## Symmetric criticality under a load that lacks the symmetry

### Where invariance enters

Consider a crystal with $N$ atoms in a primitive cell of volume $V_0$, and take its unloaded equilibrium, of point group $G$, as the reference. A geometry is $q=(u,\varepsilon)$: atom $j$ sits at $(1+\varepsilon)(\mathbf r_j+\mathbf u_j)$, and the lattice vectors are multiplied by $1+\varepsilon$. The displacements have the period of the primitive cell. The strain $\varepsilon$ is symmetric, which excludes rigid rotations.

An operation $g\in G$, with Cartesian matrix $R_g$ and its accompanying translation, permutes the atoms, rotates their displacements and sends $\varepsilon$ to $R_g\varepsilon R_g^{T}$. This defines a linear map $D(g)$, orthogonal in the norm $\sum_j|\mathbf u_j|^2+\ell^2\,\varepsilon:\varepsilon$ for any fixed length $\ell$. The projector onto the symmetric geometries is $P=|G|^{-1}\sum_g D(g)$.

A relaxation under load minimises

$$H(q)=U(q)-V_0\,\sigma:\varepsilon\equiv U(q)-f\cdot q. \tag{1}$$

Here $U$ is the energy per cell, taken to be smooth and invariant under $G$. The fixed symmetric tensor $\sigma$, positive in tension, is the applied stress to lowest order in the strain.

The assumption to be examined is that **the whole of $H$ is invariant**, which requires $R_g\sigma R_g^{T}=\sigma$ for every $g$. Differentiating $H(D(g)q)=H(q)$ then gives $\nabla H(D(g)q)=D(g)\nabla H(q)$. At a symmetric geometry $D(g)q=q$, so

$$(1-P)\,\nabla H=0. \tag{2}$$

The forces and the stress are thus totally symmetric. A step $-M\nabla H$, with a preconditioner $M$ that commutes with every $D(g)$, keeps the symmetry. A point with $P\nabla H=0$, stationary within the symmetric subspace, is stationary overall.

The number of free parameters is the trace of $P$, less the symmetric rigid translations:

$$n=\frac1{|G|}\sum_g\left[\chi_{3N}(g)-\chi(g)\right]+\frac1{|G|}\sum_g\frac{\chi(g)^2+\chi(g^2)}{2}. \tag{3}$$

Here $\chi(g)=\operatorname{tr}R_g$, and $\chi_{3N}(g)$ is $\chi(g)$ times the number of atoms that $g$ leaves in place up to a lattice vector. The first sum counts internal coordinates and the second counts cell parameters.

Corundum, Al₂O₃, has space group $R\bar3c$ and $G=D_{3d}$. Its primitive cell holds four Al atoms of site symmetry $3$ and six O atoms of site symmetry $2$, which fixes the characters:

| | $E$ | $2C_3$ | $3C_2$ | $i$ | $2S_6$ | $3m$ |
|---|---|---|---|---|---|---|
| atoms left in place | 10 | 4 | 2 | 0 | 0 | 0 |
| $\chi$ | 3 | 0 | −1 | −3 | 0 | 1 |
| $\chi_{3N}$ | 30 | 0 | −2 | 0 | 0 | 0 |
| $[\chi(g)^2+\chi(g^2)]/2$ | 6 | 0 | 2 | 6 | 0 | 2 |

No translation is symmetric. Equation (3) gives $(30-6)/12=2$ internal coordinates and $24/12=2$ cell parameters, $a$ and $c$.

### Dropping the assumption

Let $\sigma$ be arbitrary and split it as

$$\sigma_\parallel=\frac1{|G|}\sum_g R_g\sigma R_g^{T},\qquad \sigma_\perp=\sigma-\sigma_\parallel ,$$

with corresponding parts $Pf$ and $f_\perp=(1-P)f$. The argument for (2) still applies to $U$. At any symmetric geometry, therefore,

$$(1-P)\,\nabla H=-f_\perp. \tag{4}$$

A relaxation that symmetrises its forces and stress reaches $P\nabla H=0$ while leaving the stress $\sigma_\perp$ unbalanced.

To find the resulting error, expand $U=U_0+\tfrac12 q\cdot Kq$ about the reference. We remove the rigid translations, assume that $K$ is positive definite, and work to first order in the load for $q$ and to second order for $H$. Invariance of $U$ makes $K$ commute with $P$, so $H$ separates into a symmetric part and a remainder. The constrained minimum is $K^{-1}Pf$ and the full minimum is $K^{-1}f$. Their differences in geometry and in $H$ are

$$\delta q=K^{-1}f_\perp,\qquad \Delta H=-\tfrac12\,f_\perp\cdot K^{-1}f_\perp . \tag{5}$$

Since $P\,\delta q=0$, the symmetric parameters are correct to first order. The correction lies in the coordinates that the count (3) left out.

The load in (1) does not act on $u$, so these variables can be eliminated. Write

$$U-U_0=\tfrac12u\cdot\Phi u+u\cdot\Lambda\varepsilon+\tfrac12V_0\,\varepsilon:C^0:\varepsilon ,$$

where $\Phi$ holds the force constants, $\Lambda$ couples displacements to strain, and $C^0$ is the clamped-ion elastic tensor. Minimising gives $u=-\Phi^{-1}\Lambda\varepsilon$ and leaves the energy density $w=\tfrac12\varepsilon:C:\varepsilon$, with

$$C=C^0-\Lambda^{T}\Phi^{-1}\Lambda/V_0 .$$

The strain and the energy in (5) are therefore determined by the relaxed-ion elastic constants $C$.

### Corundum loaded along a twofold axis

Put $z$ along $c$ and $x$ along a twofold axis, and apply $\sigma=\operatorname{diag}(\sigma_0,0,0)$. Averaging over $G$ gives

$$\sigma_\parallel=\tfrac12\sigma_0\operatorname{diag}(1,1,0),\qquad \sigma_\perp=\tfrac12\sigma_0\operatorname{diag}(1,-1,0).$$

The operations that preserve this load are $E$, the $C_2$ about $x$, $i$ and the $m$ normal to $x$. They form $C_{2h}$, and (2) and (3) hold for this subgroup. The table now gives $(30-2)/4=7$ internal coordinates and $(6+2+6+2)/4=4$ cell parameters. The count rises from 4 to 11.

Use the Voigt strains $e_1,e_2,e_3=\varepsilon_{xx},\varepsilon_{yy},\varepsilon_{zz}$ and $e_4,e_5,e_6=2\varepsilon_{yz},2\varepsilon_{xz},2\varepsilon_{xy}$, and set $s=e_1+e_2$ and $d=e_1-e_2$. With $B=C_{11}-C_{12}$, the quadratic form invariant under $D_{3d}$ is

$$\begin{aligned}w={}&\tfrac14(C_{11}+C_{12})s^2+C_{13}\,s\,e_3+\tfrac12C_{33}e_3^2\\&+\tfrac14B\,(d^2+e_6^2)+\tfrac12C_{44}(e_4^2+e_5^2)+C_{14}(d\,e_4+e_5e_6).\end{aligned}$$

The first line contains the symmetric strains and the second the remainder. We minimise $w-\tfrac12\sigma_0(s+d)$.

For the symmetric strains the conditions are $(C_{11}+C_{12})s+2C_{13}e_3=\sigma_0$ and $C_{13}s+C_{33}e_3=0$. The constrained solution is

$$s=\frac{\sigma_0}{A},\qquad e_3=-\frac{C_{13}}{C_{33}}\,s,\qquad H_\parallel-U_0=-\frac{V_0\sigma_0^2}{4A}, \tag{6}$$

where $A=C_{11}+C_{12}-2C_{13}^2/C_{33}$.

For the remainder, $e_5=e_6=0$, while $Bd+2C_{14}e_4=\sigma_0$ and $C_{14}d+C_{44}e_4=0$. The correction (5) becomes

$$d=\frac{\sigma_0}{B(1-\kappa)},\qquad e_4=-\frac{C_{14}}{C_{44}}\,d,\qquad \Delta H=-\frac{V_0\sigma_0^2}{4B(1-\kappa)}, \tag{7}$$

where $\kappa=2C_{14}^2/(BC_{44})$. Positive definiteness requires $B>0$ and $0\le\kappa<1$. Setting $C_{14}=0$ thus gives lower bounds on $|d|$ and $|\Delta H|$.

The basal lattice vectors $a(1,0,0)$ and $a(-\tfrac12,\tfrac{\sqrt3}2,0)$ acquire the lengths $a_1=a(1+e_1)$ and $a_2=a(1+\tfrac14e_1+\tfrac34e_2)$ to first order. Their difference in length and the change of the angle $\gamma$ between them are

$$a_1-a_2=\tfrac34\,a\,d,\qquad \delta\gamma=\tfrac{\sqrt3}{4}\,d .$$

### Size of the correction

We use the compiled lattice constants $a$ = 4.7589 Å and $c$ = 12.991 Å (Lallet 2009), which give $V_0=\sqrt3\,a^2c/6$ = 84.9 Å³. For the relaxed-ion constants we take the compiled values $C_{11}$ = 497.4 GPa (Liu 2023) and $C_{12}$ = 162.8 GPa, $C_{13}$ = 116 GPa, $C_{33}$ = 500.9 GPa and $C_{44}$ = 146.8 GPa (Oses 2018). Then $A$ = 606 GPa and $B$ = 335 GPa.

The load is a compression, $\sigma_0$ = −1 GPa. The middle column of values below is the bounding case $C_{14}=0$. The last is a model with an assumed $C_{14}$ = 20 GPa, for which $\kappa$ = 0.0163.

| | constrained to $D_{3d}$ | released, $C_{14}=0$ | released, assumed $C_{14}$ |
|---|---|---|---|
| $e_1$ (%) | −0.0824 | −0.232 | −0.234 |
| $e_2$ (%) | −0.0824 | 0.0670 | 0.0695 |
| $e_3$ (%) | 0.0382 | 0.0382 | 0.0382 |
| $e_4$ (%) | 0 | 0 | 0.0414 |
| $a_1-a_2$ (Å) | 0 | −0.0107 | −0.0108 |
| $\delta\gamma$ (degrees) | 0 | −0.0741 | −0.0754 |
| $H-U_0$ (meV per cell) | −0.219 | −0.615 | −0.621 |

The constrained relaxation misses a lowering of $H$ by at least 0.396 meV per cell. Dividing (7) by (6) gives the relative size of the correction:

$$\frac{d}{s}=\frac{\Delta H}{H_\parallel-U_0}=\frac{A}{B(1-\kappa)}\ \ge\ \frac AB .$$

For corundum $A/B$ = 1.81, so the omitted strain $d$ exceeds the retained strain $s$. Both are linear in $\sigma_0$, and reducing the load leaves their ratio unchanged. Because $A>B$, the transverse strain $e_2=(s-d)/2$ has the opposite sign to its constrained value $s/2$ for every admissible $C_{14}$. Compressed along $x$, the crystal expands along $y$, whereas the relaxation constrained to $D_{3d}$ makes it contract.

The released crystal expands in every basal direction within 28 degrees of $y$, while the constrained one contracts equally in all of them. The curves show the linear strain $\tfrac12(s+d\cos2\theta)$ at an angle $\theta$ from $x$ in the basal plane, for $\sigma_0$ = −1 GPa and the bounding case $C_{14}=0$. The constraint sets $d=0$ and so keeps only the angular average $s/2$, missing the difference between $a_1$, which lies along the load, and $a_2$.

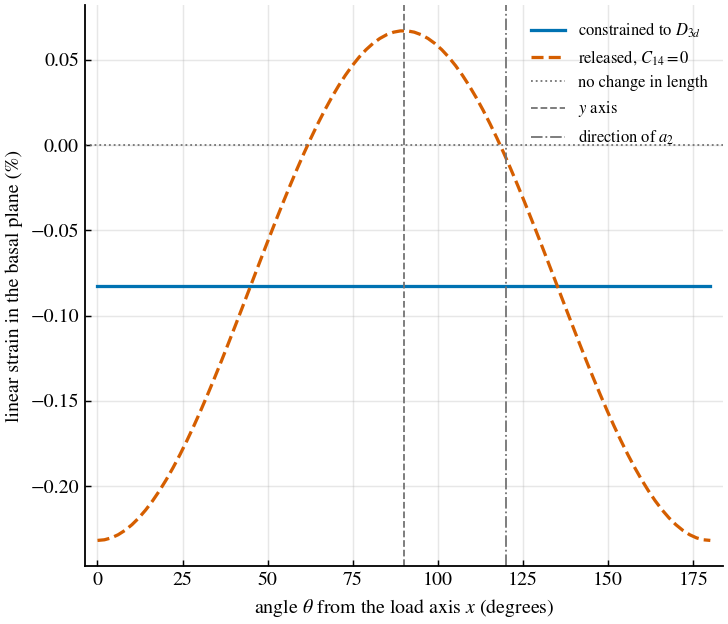

